\section*{Question}

\textbf{Where does Hagstrum's survival law in low-energy ion scattering come from?}

I want to calculate what fraction of the 2~keV He$^+$ ions scattered from Hf atoms at an HfO$_2$ surface is still charged on reaching the detector. I start from a neutralisation rate $Ae^{-az}$ at height $z$, and I am supposed to arrive at
\begin{equation*}
P=\exp\left[-v_c\left(\frac{1}{v_{\mathrm{in}}}+\frac{1}{v_{\mathrm{out}}}\right)\right],
\qquad v_c=\frac{A}{a}.
\end{equation*}
Which assumptions lead from the one to the other? Why do the reciprocals of the speeds add, why are they the normal components rather than the full speeds, and from which plane is $z$ measured? I would like to see every step, and a worked number.

\section*{Answer}

The law follows from a first-order rate equation integrated along a path made of two straight legs. The identification $v_c=A/a$ holds when $z$ is measured from the turning point of that path.

\subsection*{Premises and conventions}

\begin{enumerate}
\item \textbf{Geometry.} The surface is flat, and $z$ increases along its outward normal. The projectile is a classical particle whose path does not depend on its charge state. It scatters once, from an atom of the outermost layer, at time $t=0$. The plane $z=0$ passes through this turning point. Source and detector are at $z\to\infty$.

\item \textbf{Two uniform legs.} The collision is instantaneous, and the velocity is constant before it and after it. The magnitudes of the normal velocity components on the two legs are $v_{\mathrm{in}}>0$ and $v_{\mathrm{out}}>0$.

\item \textbf{Local rate.} An ion at height $z$ is neutralised during a short interval $\delta t$ with probability $\Gamma(z)\,\delta t+o(\delta t)$. The rate is independent of the ion's history, velocity and lateral position, and has the form
\begin{equation}
\Gamma(z)=Ae^{-az},\qquad z\ge 0,
\label{eq:rate}
\end{equation}
with positive constants $A$ and $a$. Thus $A$ is the rate at the turning point, and $1/a$ is the length over which the rate falls by a factor $e$.

\item \textbf{One-way charge transfer.} Each projectile starts as a singly charged ion. Once neutralised it stays neutral, and the collision itself does not change its charge.
\end{enumerate}

The survival probability $P$ is the probability that a projectile following this path arrives as an ion. It is therefore the ion fraction among the projectiles scattered along the path, and it does not include the probability of being scattered in that direction.

\subsection*{Step 1: the rate equation}

Let $p(t)$ be the probability that the projectile is an ion at time $t$. By premise 4, to be an ion at $t+\delta t$ it must have been an ion at $t$ and must have escaped neutralisation in between. Premise 3 gives the conditional probability of that escape, so
\begin{equation}
p(t+\delta t)=p(t)\left[1-\Gamma\bigl(z(t)\bigr)\,\delta t\right]+o(\delta t).
\end{equation}
Subtract $p(t)$, divide by $\delta t$ and let $\delta t\to0$:
\begin{equation}
\frac{dp}{dt}=-\Gamma\bigl(z(t)\bigr)\,p,\qquad p(-\infty)=1.
\label{eq:ode}
\end{equation}
To solve this, define the accumulated rate
\begin{equation}
X(t)=\int_{-\infty}^{t}\Gamma\bigl(z(t')\bigr)\,dt',
\label{eq:X}
\end{equation}
which Step 2 shows to be finite. The product rule and Eq.~\eqref{eq:ode} give
\begin{equation}
\frac{d}{dt}\left(p\,e^{X}\right)=e^{X}\left(\frac{dp}{dt}+\Gamma p\right)=0.
\end{equation}
Hence $p\,e^{X}$ is constant on each leg. The constant is the same on both legs, because the collision does not change the charge and $p$ is continuous at $t=0$. Its value is 1, since $p\to1$ and $X\to0$ as $t\to-\infty$. Therefore
\begin{equation}
p(t)=e^{-X(t)},\qquad P=p(+\infty)=e^{-X(+\infty)}.
\label{eq:general}
\end{equation}

\subsection*{Step 2: the integral along the two legs}

By premises 1 and 2 the height of the projectile is
\begin{equation}
z(t)=
\begin{cases}
-v_{\mathrm{in}}\,t, & t\le0,\\
\phantom{-}v_{\mathrm{out}}\,t, & t\ge0.
\end{cases}
\label{eq:path}
\end{equation}
Split the integral at the collision, $X(+\infty)=X_{\mathrm{in}}+X_{\mathrm{out}}$. On the incoming leg $dt=-dz/v_{\mathrm{in}}$, and $z$ runs from $\infty$ to $0$. The minus sign reverses the limits, and the constant speed comes out of the integral:
\begin{equation}
X_{\mathrm{in}}=\int_{-\infty}^{0}\Gamma\bigl(z(t)\bigr)\,dt
=\frac{1}{v_{\mathrm{in}}}\int_0^\infty\Gamma(z)\,dz.
\label{eq:Xin}
\end{equation}
On the outgoing leg $dt=dz/v_{\mathrm{out}}$, and $z$ runs from $0$ to $\infty$:
\begin{equation}
X_{\mathrm{out}}=\int_{0}^{\infty}\Gamma\bigl(z(t)\bigr)\,dt
=\frac{1}{v_{\mathrm{out}}}\int_0^\infty\Gamma(z)\,dz.
\label{eq:Xout}
\end{equation}
The same integral over height appears twice, because both legs cross the same heights and the rate does not depend on the velocity. It is a rate times a length, hence a speed, and it defines the characteristic velocity. With Eq.~\eqref{eq:rate},
\begin{equation}
v_c\equiv\int_0^\infty\Gamma(z)\,dz
=\left[-\frac{A}{a}\,e^{-az}\right]_0^\infty=\frac{A}{a}.
\label{eq:vc}
\end{equation}
Inserting $X_{\mathrm{in}}=v_c/v_{\mathrm{in}}$ and $X_{\mathrm{out}}=v_c/v_{\mathrm{out}}$ into Eq.~\eqref{eq:general} gives Hagstrum's law, valid under premises 1 to 4:
\begin{equation}
\boxed{\,P=\exp\left[-v_c\left(\frac{1}{v_{\mathrm{in}}}+\frac{1}{v_{\mathrm{out}}}\right)\right],
\qquad v_c=\frac{A}{a}\,}
\label{eq:law}
\end{equation}

\subsection*{Step 3: why reciprocals, and why normal components}

Equation~\eqref{eq:law} factorises as
\begin{equation}
P=P_{\mathrm{in}}P_{\mathrm{out}},\qquad
P_{\mathrm{in}}=e^{-v_c/v_{\mathrm{in}}},\qquad
P_{\mathrm{out}}=e^{-v_c/v_{\mathrm{out}}}.
\label{eq:factors}
\end{equation}
Here $P_{\mathrm{in}}$ is the probability of reaching the collision as an ion, and $P_{\mathrm{out}}$ is the probability of escaping as an ion, given that the projectile left the collision as one. So $v_c$ is the normal speed at which a fraction $1/e$ survives a single leg.

Each exponent can also be written as the rate $A$ times an effective time,
\begin{equation}
X_{\mathrm{in}}=A\tau_{\mathrm{in}},\quad \tau_{\mathrm{in}}=\frac{1}{av_{\mathrm{in}}},\qquad
X_{\mathrm{out}}=A\tau_{\mathrm{out}},\quad \tau_{\mathrm{out}}=\frac{1}{av_{\mathrm{out}}}.
\label{eq:times}
\end{equation}
These are the times needed to cross a layer of thickness $1/a$. The probabilities multiply, so the times add, and each time is inversely proportional to a speed. That is why the reciprocals add.

Motion parallel to the surface leaves $z$ unchanged, and by premise 3 it leaves the rate unchanged too. The time spent between $z$ and $z+dz$ is $dz$ divided by the normal speed, whatever the parallel velocity may be. That is why the normal components appear.

\subsection*{Step 4: the origin of $z$ and the shape of the rate}

Suppose that you measure height from another plane, such as the plane of the outermost nuclei, and that the turning point lies at height $z_0$ in this coordinate. The new height is $\zeta=z+z_0$, and the same rate reads $\Gamma=A'e^{-a\zeta}$ with $A'=Ae^{az_0}$. The integral now starts at $z_0$:
\begin{equation}
v_c=\int_{z_0}^\infty A'e^{-a\zeta}\,d\zeta=\frac{A'}{a}\,e^{-az_0}=\frac{A}{a}.
\label{eq:shift}
\end{equation}
The value of $v_c$ is independent of the choice of origin, but using $A'/a$ in its place would be wrong by the factor $e^{az_0}$. Equation~\eqref{eq:shift} also shows that moving the turning point within a fixed rate profile changes $v_c$. In comparing different energies or angles below, I therefore add the premise that the turning plane stays fixed.

Equations~\eqref{eq:Xin} and \eqref{eq:Xout} did not use the exponential form of the rate. Any non-negative, integrable $\Gamma(z)$ gives the same dependence on the speeds, with $v_c$ equal to its integral. Consequently, values of $P$ determine the ratio $A/a$ but cannot separate $A$ from $a$, and agreement with Eq.~\eqref{eq:law} does not prove that the rate is exponential.

\subsection*{Step 5: where the ions are lost}

Stopping the integral in Eq.~\eqref{eq:X} at height $z$ gives the ion probability along each leg:
\begin{equation}
\begin{aligned}
p_{\mathrm{in}}(z)&=\exp\left[-\frac{v_c}{v_{\mathrm{in}}}\,e^{-az}\right],\\
p_{\mathrm{out}}(z)&=P_{\mathrm{in}}\exp\left[-\frac{v_c}{v_{\mathrm{out}}}\left(1-e^{-az}\right)\right].
\end{aligned}
\label{eq:profiles}
\end{equation}
Both equal $P_{\mathrm{in}}$ at $z=0$, and $p_{\mathrm{out}}\to P$ as $z\to\infty$. Heights above $z$ contribute the fraction $e^{-az}$ of either leg's exponent, so nine tenths of the exponent accumulates below $z=(\ln 10)/a$.

The probability per unit height of being neutralised on the way in is the probability of still being an ion, times the rate, times the time spent per unit height:
\begin{equation}
w(z)=\frac{\Gamma(z)\,p_{\mathrm{in}}(z)}{v_{\mathrm{in}}}=\frac{dp_{\mathrm{in}}}{dz},
\qquad
\frac{d\ln w}{dz}=a\left(\frac{v_c}{v_{\mathrm{in}}}\,e^{-az}-1\right).
\label{eq:density}
\end{equation}
The logarithmic derivative decreases with $z$. If $v_{\mathrm{in}}<v_c$, it passes through zero at $z=a^{-1}\ln(v_c/v_{\mathrm{in}})$, where $w$ has its maximum. If $v_{\mathrm{in}}\ge v_c$, it is negative for all $z>0$, and $w$ is largest at the turning point.

The fractions of the original ions lost on the two legs are the drops in $p$ along them:
\begin{equation}
f_{\mathrm{in}}=1-P_{\mathrm{in}},\qquad
f_{\mathrm{out}}=P_{\mathrm{in}}\left(1-P_{\mathrm{out}}\right).
\label{eq:losses}
\end{equation}
They satisfy $f_{\mathrm{in}}+f_{\mathrm{out}}+P=1$, so every projectile is accounted for.

\subsection*{Step 6: the speeds from the collision kinematics}

To obtain the speeds, add the premise that the collision is elastic and non-relativistic, with a free target atom initially at rest. Let the projectile have mass $m$ and energy $E_0$, so that its speed is $v_0=\sqrt{2E_0/m}$, and let the target have mass $M>m$. Write $\mathbf v_1$ for the final projectile velocity and $\mathbf u$ for the recoil velocity. Conservation of momentum and energy read
\begin{equation}
M\mathbf u=m(\mathbf v_0-\mathbf v_1),\qquad
mv_0^2=mv_1^2+Mu^2.
\end{equation}
Define $\mu=M/m$ and $k=v_1/v_0$, and let $\theta$ be the laboratory scattering angle between $\mathbf v_0$ and $\mathbf v_1$. Squaring the first equation and using it to eliminate $u^2$ from the second gives
\begin{equation}
\mu\left(1-k^2\right)=1+k^2-2k\cos\theta,
\end{equation}
which rearranges to
\begin{equation}
(\mu+1)k^2-2k\cos\theta-(\mu-1)=0.
\end{equation}
For $\mu>1$ the product of the two roots is negative, so one root is positive. Since $k$ is a ratio of speeds, that is the root we need:
\begin{equation}
k=\frac{\cos\theta+\sqrt{\mu^2-\sin^2\theta}}{\mu+1},\qquad E_1=k^2E_0,
\label{eq:k}
\end{equation}
where $E_1$ is the energy of the scattered projectile.

Measure the incidence angle $\alpha$ and the exit angle $\beta$ from the surface normal. Take source and detector in one plane with the normal, on opposite sides of it. The directions of motion, written as (parallel, normal) components, are $(\sin\alpha,-\cos\alpha)$ and $(\sin\beta,\cos\beta)$. Their scalar product is $\cos\theta=-\cos(\alpha+\beta)$, so
\begin{equation}
\theta=\pi-\alpha-\beta,\qquad
v_{\mathrm{in}}=v_0\cos\alpha,\qquad
v_{\mathrm{out}}=kv_0\cos\beta.
\label{eq:normal}
\end{equation}
The survival law becomes
\begin{equation}
\ln P=-v_c\sqrt{\frac{m}{2E_0}}\left(\frac{1}{\cos\alpha}+\frac{1}{k\cos\beta}\right).
\label{eq:lab}
\end{equation}
Because $k$ does not depend on $E_0$, at fixed angles $\ln P$ is proportional to $E_0^{-1/2}$. Quadrupling the energy thus replaces $P$ by $\sqrt P$.

\subsection*{Numerical illustration: He$^+$ on Hf at an HfO$_2$ surface}

Take $E_0=2$~keV, $m=4.0026$~amu for He and $M=178.49$~amu for Hf. Choose $\alpha=15^\circ$ and $\beta=30^\circ$, so that $\theta=135^\circ$. For the rate above an outermost Hf atom I assume the model parameters $A=3$~fs$^{-1}$ and $a=20$~nm$^{-1}$. The probabilities below belong to this model and are not measured properties of HfO$_2$.

Equation~\eqref{eq:vc} gives $v_c=150$~km/s. The incident speed is $v_0=310.5$~km/s and the mass ratio is $\mu=44.59$. Equation~\eqref{eq:k} then gives $k=0.9624$, so the projectiles scattered from Hf leave with $E_1=1.85$~keV. Equations~\eqref{eq:normal}, \eqref{eq:times}, \eqref{eq:factors} and \eqref{eq:losses} give the values for each leg:

\begin{center}
\begin{tabular}{lcc}
\hline
 & incoming & outgoing\\
\hline
normal speed (km/s) & 299.9 & 258.8\\
effective time $\tau$ (fs) & 0.167 & 0.193\\
exponent $X$ & 0.500 & 0.580\\
survival probability of the leg & 0.606 & 0.560\\
fraction $f$ of the original ions lost & 0.394 & 0.267\\
\hline
\end{tabular}
\end{center}

The outgoing leg has the lower survival probability, because its normal speed is lower. It nevertheless removes fewer of the original ions, since part of them has already been neutralised on the way in. Here $v_{\mathrm{in}}>v_c$, so by Eq.~\eqref{eq:density} the incoming loss per unit height is largest at the turning point. Nine tenths of each exponent accumulates within 0.115~nm of the turning plane.

Adding the two exponents gives
\begin{equation}
P=\exp\left[-\left(0.500+0.580\right)\right]=0.340.
\end{equation}
In this model, 34.0\,\% of the He projectiles scattered once from Hf into the detector direction arrive as ions.

Step 5 shows how this fraction comes about: the figure plots the two profiles of Eq.~\eqref{eq:profiles} against height for He$^+$ on Hf, with $E_0=2$~keV, $\alpha=15^\circ$, $\beta=30^\circ$ and the assumed $A=3$~fs$^{-1}$ and $a=20$~nm$^{-1}$. The projectile follows the upper curve from right to left, its ion probability falling from 1 to $P_{\mathrm{in}}=0.606$ at the turning point, and then the lower curve from left to right, levelling off at $P=0.340$. On both legs most of the loss occurs below the marked height $(\ln 10)/a=0.115$~nm.

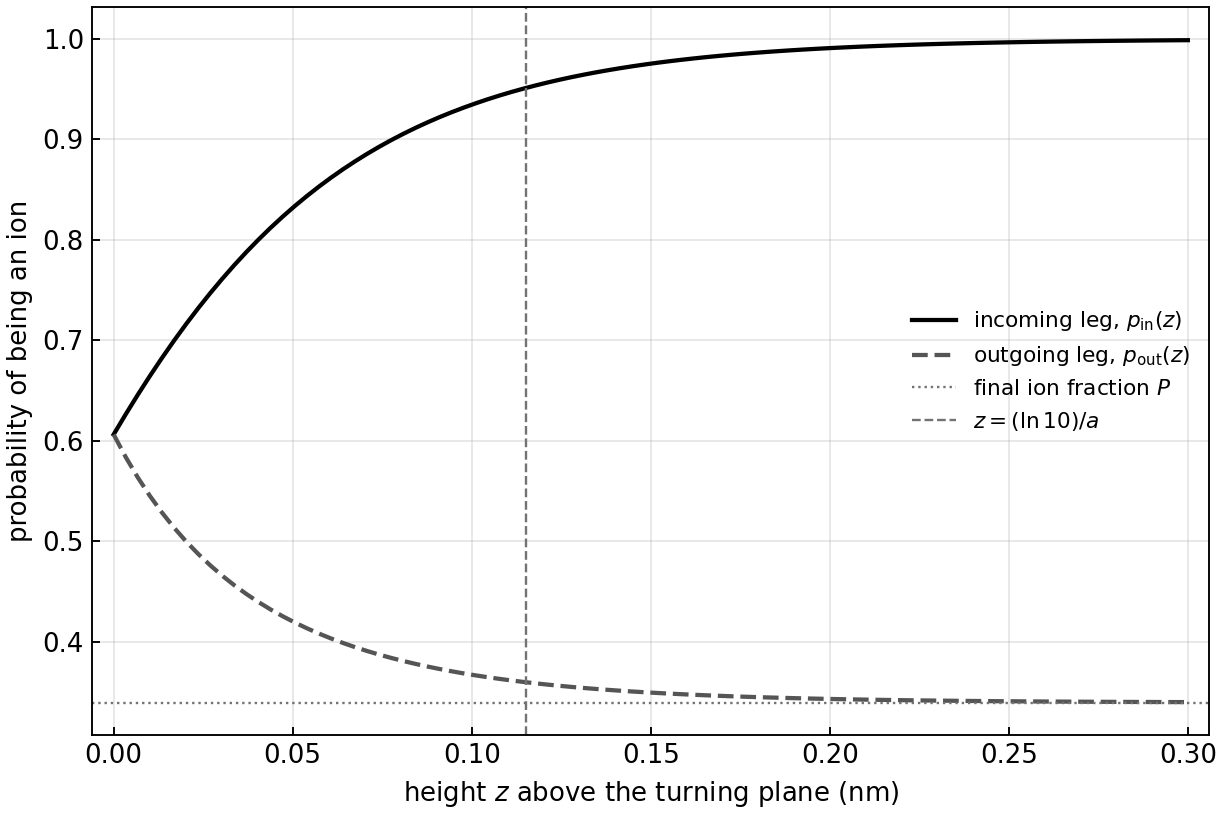

